# Appendix. Response of a dilute latex in the mean spherical approximation

## A.1 Model and question

A charged polystyrene latex is modelled as a classical one-component fluid of identical spheres of diameter $\sigma$, charge of magnitude $Ze$ and number density $\rho$. It is in osmotic equilibrium with a reservoir of 1:1 salt that holds $n$ ions of each sign per unit volume. The solvent is a continuum of relative permittivity $\varepsilon_r$, with Bjerrum length $\ell=\beta e^2/(4\pi\varepsilon_0\varepsilon_r)$, where $\beta=1/k_BT$. The screening constant is taken to be that of the reservoir, $\kappa=(8\pi\ell n)^{1/2}$, so the interaction does not depend on $\rho$.

The spheres interact in pairs through a hard core and, for $r>\sigma$, a repulsive Yukawa tail $v(r)$ of Debye–Hückel form. With $x=r/\sigma$ and $z=\kappa\sigma$,

$$\beta v\equiv u(x)=K\,\frac{e^{-z(x-1)}}{x},\qquad K=\frac{Z^2\ell}{\sigma\,(1+z/2)^2}.\tag{1}$$

Thus $K$ is the contact energy in units of $k_BT$. The osmotic pressure of the spheres is written $\beta\Pi=\rho+B_2\rho^2+\dots$, and the hard cores alone give $B_2=b_0=2\pi\sigma^3/3$.

**Question.** One of the four parameters $Z$, $n$, $\ell$ and $\sigma$ is raised while the other three are held fixed. Does $B_2$ rise or fall, and by how much? Does the mean spherical approximation (MSA) predict the same sign and size?

## A.2 The closure at low density

Let $g$ be the pair distribution function, $h=g-1$, and $c$ the direct correlation function. The Ornstein–Zernike equation is $h=c+\rho\,c*h$, where the star denotes a spatial convolution. The MSA closes it by

$$g=0\quad(r<\sigma),\qquad c=-\beta v\quad(r>\sigma).\tag{2}$$

The Percus–Yevick closure has the same core condition and sets $c=(1-e^{\beta v})g$ outside the core. When the tail vanishes, both closures give $c=0$ for $r>\sigma$, so they coincide for hard spheres.

Now let $\rho\to0$ at fixed $K$ and $z$, with $h$ and $c$ taken to remain bounded and integrable. The convolution term drops out and $h=c$. Equation (2) then fixes both functions everywhere:

$$c=-1,\ \ g=0\quad(x<1),\qquad c=-u,\ \ g=1-u\quad(x>1).\tag{3}$$

The Boltzmann distribution of an isolated pair gives $g=e^{-u}$, of which the MSA retains the first two Taylor terms. For $K>1$ the MSA function is negative in the shell $1<x<x_0$, where $u(x_0)=1$. Since $g$ is a ratio of probability densities, this is a defect of the closure, and dilution does not remove it.

**Compressibility route (C).** The relation $\beta\,\partial\Pi/\partial\rho=1-\rho\int c\,d^3r$ identifies $2B_2$ with the low-density limit of $-\int c\,d^3r$. By (3),

$$B_2^{C}=b_0+\frac{\beta}{2}\int_{r>\sigma}v\,d^3r.\tag{4}$$

**Energy route (E).** Switch on the tail as $\lambda v$, with $\lambda$ running from 0 to 1 at fixed core and temperature. The derivative of the free energy per particle with respect to $\lambda$ is $(\rho/2)\int v\,g_\lambda\,d^3r$, and (3) gives $g_\lambda=1-\lambda\beta v$ outside the core. To first order in density the excess free energy per particle is $k_BT\rho B_2$. Integration over $\lambda$ therefore gives

$$B_2^{E}=b_0+\frac{\beta}{2}\int_{r>\sigma}v\,d^3r-\frac{\beta^2}{4}\int_{r>\sigma}v^2\,d^3r.\tag{5}$$

**Mayer value (M).** The second virial coefficient of the model itself is given by Mayer's formula, $B_2^M=b_0+\tfrac12\int_{r>\sigma}(1-e^{-\beta v})\,d^3r$. It is the reference for both routes.

The three results share one form, with $X=C,E,M$:

$$\frac{B_2^X}{b_0}=1+3\int_1^\infty x^2f_X(u)\,dx,\qquad f_C=u,\quad f_E=u-\frac{u^2}{2},\quad f_M=1-e^{-u}.\tag{6}$$

Integrating $1-u<e^{-u}<1$ from zero shows that $f_E<f_M<f_C$ for $u>0$. Hence $B_2^E<B_2^M<B_2^C$ for the repulsive tail.

For the potential (1), $\int_1^\infty x^2u\,dx=K(1+z)/z^2$ and $\int_1^\infty x^2u^2\,dx=K^2/(2z)$, so

$$\frac{B_2^C}{b_0}=1+\frac{3K(1+z)}{z^2},\qquad \frac{B_2^E}{b_0}=\frac{B_2^C}{b_0}-\frac{3K^2}{4z}.\tag{7}$$

The two routes thus disagree already in the first correction to the ideal pressure. Substituting $K$ and $\kappa$ puts the first of them in the form

$$B_2^C=b_0+\frac{Z^2}{4n}\left[1-\left(\frac{z}{2+z}\right)^2\right],\tag{8}$$

in which the square bracket decreases as $z$ grows.

## A.3 The rule for a response

Define the response to a parameter $p$ as $R_p=(p/b_0)\,\partial B_2/\partial p$, with the prefactor $1/b_0$ evaluated in the starting state. To first order, a relative change $\delta p/p$ shifts $B_2$ by $b_0R_p\,\delta p/p$. For $p=Z$, $n$ or $\ell$ the core does not move, and differentiation of (6) gives

$$R_p^X=3\int_1^\infty x^2\,w_X(u)\;p\frac{\partial u}{\partial p}\,dx,\qquad w_C=1,\quad w_E=1-u,\quad w_M=e^{-u}.\tag{9}$$

The weights are $w_X=df_X/du$. If the product $w_X\,\partial u/\partial p$ keeps one sign for all $x>1$, then by (9) the response has that sign. The Mayer weight discounts a change of the potential at separations that a pair seldom reaches. The compressibility route applies no discount. The energy route uses the MSA pair distribution as its weight, so a change inside the shell $1<x<x_0$ enters with reversed sign.

## A.4 Four changes

### More charge

*Reasoning.* The charge scales the whole tail, $Z\,\partial u/\partial Z=2u>0$. The weights $w_M$ and $w_C$ are positive, so $B_2^M$ and $B_2^C$ rise. Because $e^{-K}<w_M<1$, the ratio $R_Z^M/R_Z^C$ lies between $e^{-K}$ and 1. In the energy route a negative term proportional to $K^2$ competes with a positive one proportional to $K$, so its response must change sign at large $K$.

*Calculation.* With $K\propto Z^2$ at fixed $z$, equation (7) gives

$$R_Z^C=\frac{6K(1+z)}{z^2},\qquad R_Z^E=R_Z^C\left(1-\frac{K}{K_Z}\right),\qquad K_Z=\frac{2(1+z)}{z}.\tag{10}$$

For $K>K_Z$ the energy route predicts that stronger repulsion lowers the osmotic pressure.

### More salt

*Reasoning.* Since $z\propto n^{1/2}$, salt both lowers the contact energy and shortens the range:

$$n\frac{\partial u}{\partial n}=-\frac z2\left(x-1+\frac{2}{2+z}\right)u<0.$$

Hence $B_2^M$ and $B_2^C$ fall, and $R_n^M/R_n^C$ again lies between $e^{-K}$ and 1. Compared with a change of charge, this perturbation carries an extra factor that grows with $x$. It puts more of its weight where $w_E$ is larger, so the energy route should keep the correct sign up to a higher $K$.

*Calculation.* Differentiating (7) through both $K$ and $z$ gives

$$R_n^C=-\frac{3K(4+6z+3z^2)}{2z^2(2+z)},\qquad R_n^E=R_n^C\left(1-\frac{K}{K_n}\right),\qquad K_n=\frac{4(4+6z+3z^2)}{z(2+5z)}.\tag{11}$$

The difference $K_n-K_Z=2(2+z)(3+z)/[z(2+5z)]$ is positive, as predicted. For $K>K_n$ the energy route predicts that screening raises the osmotic pressure.

### A longer Bjerrum length

*Reasoning.* Lowering $\varepsilon_r$ at fixed temperature increases $\ell$. This strengthens the Coulomb prefactor, which is proportional to $\ell$, and also the screening, since $z\propto\ell^{1/2}$. The two effects add as $R_\ell=\tfrac12R_Z+R_n$, and

$$\ell\frac{\partial u}{\partial\ell}=\frac z2\,(x_*-x)\,u,\qquad x_*=1+\frac{4}{z(2+z)}.$$

The tail rises for $x<x_*$ and falls beyond. In (8) the factor $Z^2/4n$ does not contain $\ell$ and the bracket decreases, so $B_2^C$ falls.

The Mayer weight increases with $x$. Replacing it by its value at $x_*$ therefore enlarges the positive inner part of (9) and reduces the magnitude of the negative outer part. It follows that $R_\ell^M<e^{-u(x_*)}R_\ell^C<0$, so $B_2^M$ falls too.

*Calculation.* Combining (10) and (11),

$$R_\ell^C=-\frac{3K}{2(2+z)},\qquad R_\ell^E=R_\ell^C\left[1+\frac{K(6-z)}{4z}\right].\tag{12}$$

For $z\le6$ the energy route has the correct sign at every $K$. For $z>6$ it has the wrong sign when $K>4z/(z-6)$.

### Larger spheres at the same charge

*Reasoning.* Two things change. A thin shell at contact, counted in (6) with $f_X(K)$, becomes part of the core and is counted with 1. In addition, the tail at fixed $r$ grows, because (1) gives $\partial\ln v/\partial\ln\sigma=z^2/(2+z)$. This second change is a uniform scaling of the tail, like a change of charge, so

$$R_\sigma^X=3\,[1-f_X(K)]+\frac{z^2}{2(2+z)}\,R_Z^X.\tag{13}$$

For the Mayer value the first term is $3e^{-K}$ and the second is positive, so $B_2^M$ rises. In the compressibility route the first term is $3(1-K)$, three times the MSA contact value of $g$, and is negative for $K>1$. In (8) the gain in $b_0$ is independent of $Z$, while the loss in the tail term is proportional to $Z^2$. The loss must therefore dominate at large charge.

*Calculation.* Inserting (10) in (13),

$$R_\sigma^C=3\left(1-\frac{K}{K_\sigma}\right),\qquad K_\sigma=2+z,\qquad R_\sigma^E=3\left[1+\frac{K(K-1)}{2+z}\right].\tag{14}$$

Here the compressibility route has the wrong sign for $K>K_\sigma$. The energy route stays positive, since $K(K-1)\ge-\tfrac14$.

## A.5 Sizes for a model latex

Take spheres of diameter 100 nm, a salt concentration of 0.1 mol m$^{-3}$ and an assumed Bjerrum length of 0.7 nm. Two assumed charge numbers, 20 and 100, define a weakly and a strongly charged state. All numbers below are results of this model.

The screening length is 30.7 nm, so $z$ = 3.25. By (1), a given contact energy is reached at $Z=(1+z/2)(K\sigma/\ell)^{1/2}$, which converts the thresholds in $K$ into charges.

| Failure of the MSA | Threshold in $K$ | Threshold in $Z$ |
|---|---|---|
| Negative $g$ at contact | 1 | 31.4 |
| Wrong sign for charge, route E | 2.61 | 50.8 |
| Wrong sign for salt, route E | 3.72 | 60.6 |
| Wrong sign for diameter, route C | 5.25 | 72.0 |

The weak state, with $K$ = 0.406, lies below all four thresholds. The strong state, with $K$ = 10.1, lies above them, and its MSA pair distribution is negative out to $x_0$ = 1.57.

In the next table the MSA entries come from (7), (10)–(12) and (14). The Mayer entries come from quadrature of (6) and (9), together with (13).

| Quantity | Weak, M | Weak, C | Weak, E | Strong, M | Strong, C | Strong, E |
|---|---|---|---|---|---|---|
| $B_2/b_0$ | 1.45 | 1.49 | 1.45 | 5.79 | 13.2 | −10.5 |
| $R_Z$ | 0.843 | 0.977 | 0.826 | 4.88 | 24.4 | −70.3 |
| $R_n$ | −0.545 | −0.604 | −0.539 | −5.00 | −15.1 | 26.1 |
| $R_\ell$ | −0.124 | −0.116 | −0.126 | −2.57 | −2.89 | −9.08 |
| $R_\sigma$ | 2.85 | 2.77 | 2.86 | 4.91 | −2.79 | 55.9 |

In the weak state both routes reproduce all four signs. The ratio $R^M/R^C$ is 0.862 for charge and 0.902 for salt, inside the predicted interval from $e^{-K}$ = 0.667 to 1. The largest relative error among the four responses is 16 % for route C and 2.0 % for route E.

In the strong state the energy route gives a negative $B_2$, although (6) requires $B_2^M>b_0$ for a repulsive tail. It also reverses the responses to charge and salt. The compressibility route has those two signs right but overstates their sizes by factors of 5.0 and 3.0, and it reverses the response to diameter.

The plot below follows the three values of $B_2/b_0$ from (6) as $Z$ rises to the strong state, with $\sigma$, $n$ and $\ell$ fixed so that $z$ = 3.25. The curves stay close together up to about $Z$ = 31.4, where $K=1$, and then spread, with route C above the Mayer value and route E below it. The Mayer value and route C rise throughout, whereas route E passes through a maximum at $Z$ = 50.8, where $K=K_Z$, and then falls below the hard-sphere value and through zero.

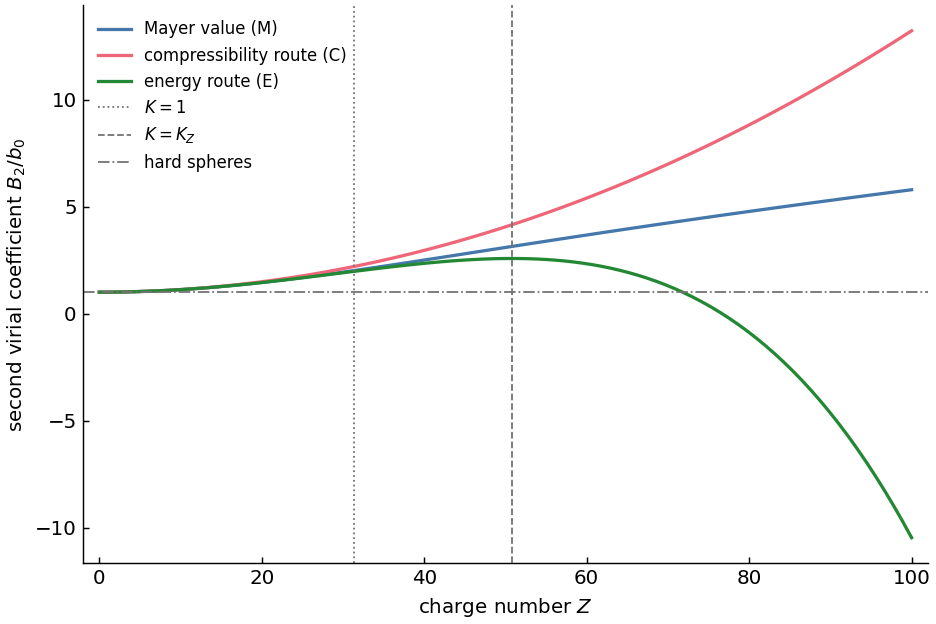

For a finite change, multiply each parameter in turn by 1.1, starting from the strong state, and evaluate (6) again. The entries below are $\Delta B_2/b_0$, with $b_0$ of the starting state.

| Parameter raised | M | C | E |
|---|---|---|---|
| Charge | 0.479 | 2.57 | −8.43 |
| Salt | −0.453 | −1.36 | 2.28 |
| Bjerrum length | −0.239 | −0.277 | −0.848 |
| Diameter | 0.517 | −0.224 | 4.84 |

Each entry has the sign of the corresponding derivative. At fixed $\rho$ and to first order in density, $\beta\Pi/\rho$ changes by $4\phi\,\Delta B_2/b_0$, where $\phi=\pi\rho\sigma^3/6$ is the starting volume fraction.

## A.6 Answer

For the potential (1) in the limit $\rho\to0$, the second virial coefficient rises with charge and diameter and falls with salt concentration and Bjerrum length.

Both MSA routes reproduce all four signs precisely when $K<\min(K_Z,K_\sigma)$. The other two thresholds add no condition, because $K_n>K_Z$ and, for $z>6$, $4z/(z-6)>4>K_Z$. Since $K_Z$ and $K_\sigma$ both exceed 2, there is an interval $1<K<\min(K_Z,K_\sigma)$ in which every sign is correct although the pair distribution is already negative at contact. For $K>\max(K_Z,K_\sigma)$ neither route gives all four signs.